\section*{Appendix: A wrong average of the compliance and its repair}

The attempt below is \textbf{wrong}. It seeks the part of the piezoelectric coefficient $d_{14}$ carried by the isotropic part of the compliance.

\paragraph{Premises.}
Repeated indices are summed, and $\langle\cdot\rangle$ is the uniform average over rotations. The stiffness $C$ is a positive definite symmetric map on symmetric tensors, and $S=C^{-1}$. Symmetric tensors carry harmonic ranks $(0)+(2)$. Their symmetric square and their product with a polar vector give
\begin{equation}
21=2(0)+2(2)+(4),\qquad 18=2(1)+(2,\mathrm{pseudo})+(3)
\end{equation}
for $C$ and for the piezoelectric tensor $e_{ijk}=e_{ikj}$. Averaging projects onto rank 0:
\begin{equation}
\langle C\rangle=3K_VJ+2G_VP,\qquad K_V=\frac{C_{iijj}}{9},\qquad G_V=\frac{3C_{ijij}-C_{iijj}}{30},
\end{equation}
where $J_{ijkl}=\delta_{ij}\delta_{kl}/3$, $P=I-J$ and $I$ is the identity.

In cubic axes, the rotations of class $23$ force $e_{ijk}=e_{14}|\epsilon_{ijk}|$. This is fully symmetric and traceless, hence pure rank 3, an octupole. A quarter turn about a cube axis reverses its sign, so it vanishes in class $432$. The same turn combined with inversion preserves it, so it survives in $\bar{4}3m$, the class of zinc-blende GaAs.

Let $P_E$ and $P_T$ project onto the two diagonal and three off-diagonal shears. With Voigt constants and $G'=(C_{11}-C_{12})/2$,
\begin{equation}
C=3K_VJ+2G'P_E+2C_{44}P_T=\langle C\rangle+\Delta H,
\label{eq:cubic}
\end{equation}
where $G_V=(2G'+3C_{44})/5$, the tensor $H=(3P_E-2P_T)/5$ is pure rank 4, and $\Delta=C_{11}-C_{12}-2C_{44}$.

For strain $u$ and electric field $E$ the stress is $C_{jklm}u_{lm}-E_ie_{ijk}$. A stress-free crystal therefore has $u_{jk}=E_id_{ijk}$ with $d_{ijk}=e_{ilm}S_{lmjk}$. Define $d_{14}=2d_{123}$, and let $d_{14}^{(0)}$ be its value with $\langle S\rangle$ replacing $S$.

\paragraph{The wrong attempt.}
Average $CS=I$ to obtain
\begin{equation}
\langle C\rangle\langle S\rangle=I\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Then
\begin{equation}
\langle S\rangle=\frac{J}{3K_V}+\frac{P}{2G_V},\qquad d_{14}^{(0)}=\frac{e_{14}}{G_V}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\paragraph{The symptom.}
The trace $S_{ijij}$ is a rotational scalar, so averaging must preserve it. Yet the trace from the eigenvalues in Eq.~\eqref{eq:cubic} exceeds that of Eq.~\eqref{eq:wrong} by
\begin{equation}
\frac{1}{G'}+\frac{3}{2C_{44}}-\frac{5}{2G_V}=\frac{3\Delta^2}{20\,G_VG'C_{44}},
\end{equation}
which is positive unless $\Delta=0$.

\paragraph{The faulty line.}
Equation~\eqref{eq:fault} replaces the average of a product by the product of averages. Schur's lemma gives $\langle P_E\rangle=2P/5$ and $\langle P_T\rangle=3P/5$, so $\langle H\rangle=0$ but $\langle H^2\rangle=6P/25$. The rank-4 parts of $C$ and $S$ rotate together, and their product contains a scalar that was dropped.

\paragraph{The mended derivation.}
Invert Eq.~\eqref{eq:cubic} first, then decompose:
\begin{equation}
S=\frac{J}{3K_V}+\frac{P}{2G_R}-\frac{\Delta}{4G'C_{44}}H,\qquad
\frac{1}{G_R}=\frac15\left(\frac{2}{G'}+\frac{3}{C_{44}}\right).
\end{equation}
The first two terms form $\langle S\rangle$. The shear part of $\langle CS\rangle=I$ now reads
\begin{equation}
\frac{G_V}{G_R}=1+\frac{3\Delta^2}{50\,G'C_{44}}.
\end{equation}
At fixed $i$, $e_{ijk}$ is an off-diagonal shear, on which $H$ acts as $-2/5$. Thus $d_{ijk}$ is also a pure octupole, with
\begin{equation}
d_{14}^{(0)}=\frac{e_{14}}{G_R},\qquad
d_{14}=d_{14}^{(0)}+\frac{e_{14}\Delta}{5G'C_{44}}=\frac{e_{14}}{C_{44}}.
\end{equation}

\paragraph{Size of the error.}
Take a model crystal with the symmetry of GaAs and the assumed values $C_{11}=120$~GPa, $C_{12}=50$~GPa, $C_{44}=60$~GPa and $e_{14}=0.15$~C/m$^2$. For this model $\Delta=-50$~GPa, $G_V=50$~GPa and $G_R=46.7$~GPa. The attempt gives $d_{14}^{(0)}=3$~pm/V instead of $3.21$~pm/V, too small by the fraction $1-G_R/G_V=6.67\%$, independent of $e_{14}$. Adding the rank-4 contribution, $-0.714$~pm/V, to the mended value recovers $d_{14}=2.50$~pm/V; adding it to the wrong value gives $2.29$~pm/V.

The wrong $d_{14}^{(0)}$ lies below the mended one on both sides of the isotropic point $C_{44}=G'=35$~GPa and touches it only there, where $\Delta=0$. The figure shows both against $C_{44}$, alone and with the rank-4 contribution added, at fixed $C_{11}=120$~GPa, $C_{12}=50$~GPa and $e_{14}=0.15$~C/m$^2$. The gap is of second order in $\Delta$ and the rank-4 contribution of first order, so the fault is easy to miss in a nearly isotropic crystal.

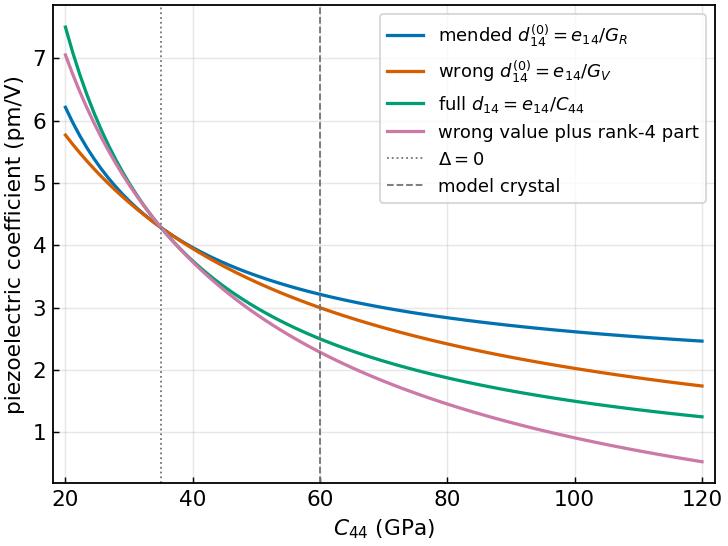

